An electron circling an atomic nucleus has two kinds of rotation: its orbit and its built-in spin. The two are coupled, so their relative direction affects the energy. Without a magnetic field, this electron shares its energy exactly with a partner state, its mirror image in time, with every rotation reversed. Now we slowly turn up a field that acts only on spin, as the internal field of a magnet does in this simple model of one atom. An ordinary laboratory magnet would also act directly on the orbit.

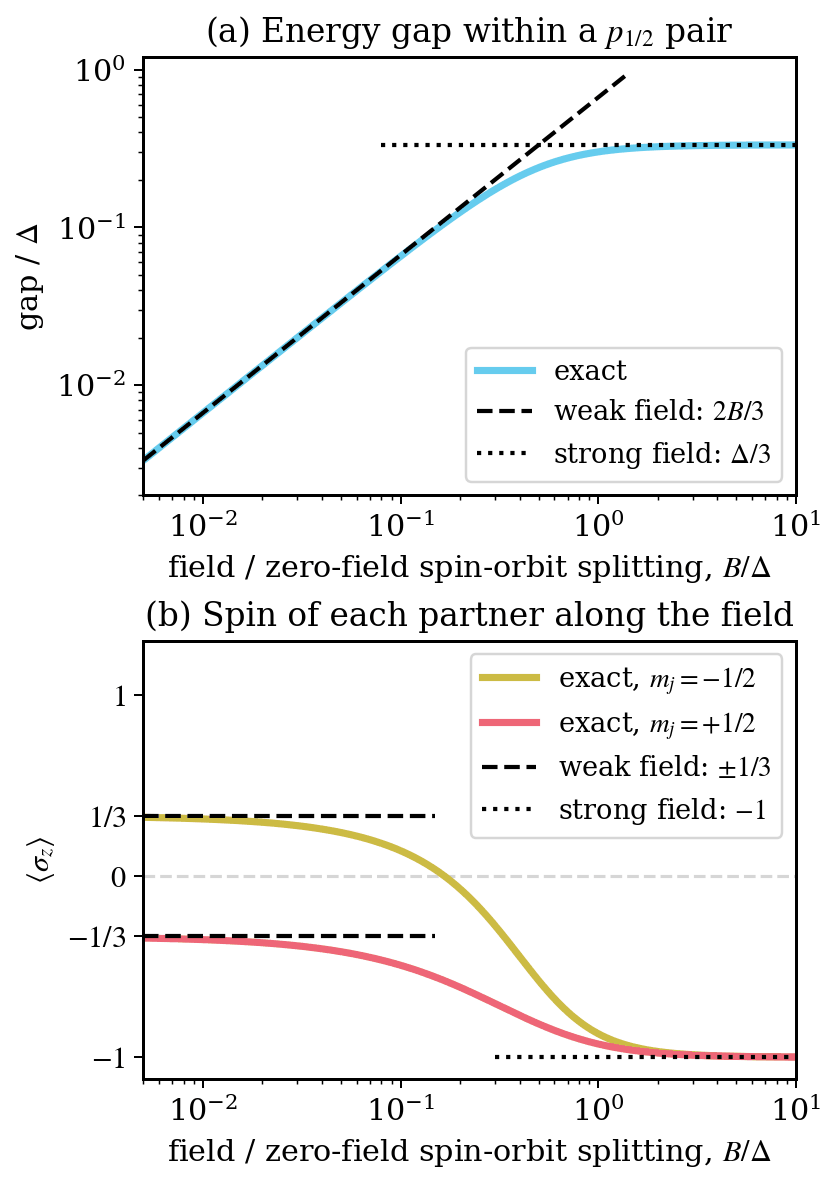

Our electron is the yellow curve in the lower panel; its partner is the salmon one. The height gives the average spin along the field: $+1$ means fully along it, $-1$ fully against. The field strength $B$ is measured as an energy, and $\Delta$ is the energy that separates the two families of levels created by the spin–orbit coupling before the field is on.

Spin along the field costs energy; spin against it saves energy. Each small increase in $B$ therefore changes the electron's energy by that increase times its average spin. Our electron starts above the pale zero line, so its energy climbs. But the field is also turning its spin. Find where yellow crosses zero: there the climb ends, and from then on a stronger field lowers the electron's energy.

Go straight up from that crossing to the upper panel, which shows the energy gap between the partners. Nothing dramatic happens there: the blue curve still lies close to its straight dashed line. The reason is in the distance between the two spin curves, which sets how fast the gap grows. It begins at $1/3-(-1/3)=2/3$. Measure it again at $B/\Delta=0.1$: both curves have moved down noticeably, but by nearly the same amount. The gap hardly registers a change that the partners share.

Further right, yellow catches up with salmon. Once both spins point against the field, both energies fall at the same rate and the gap stops growing. Yet it stays open, and the orbit explains why.

Throughout the journey, the electron's total rotation about the field stays at $-1/2$, in the natural quantum unit. At the start, spin supplies half of $+1/3$, or $+1/6$, so the orbit must supply $-2/3$. At the end, spin alone supplies $-1/2$, leaving nothing for the orbit. The electron has traded its orbital rotation about the field for spin.

Its partner must keep a total of $+1/2$. With its spin also supplying $-1/2$, its orbit has to supply $+1$. Orbit and spin now turn in opposite senses, an arrangement that the coupling rewards with lower energy. Our electron, with no orbital rotation left along the field, gets no such reward. That difference is the height of the blue plateau: the field has aligned the spins, but the orbits still tell the partners apart.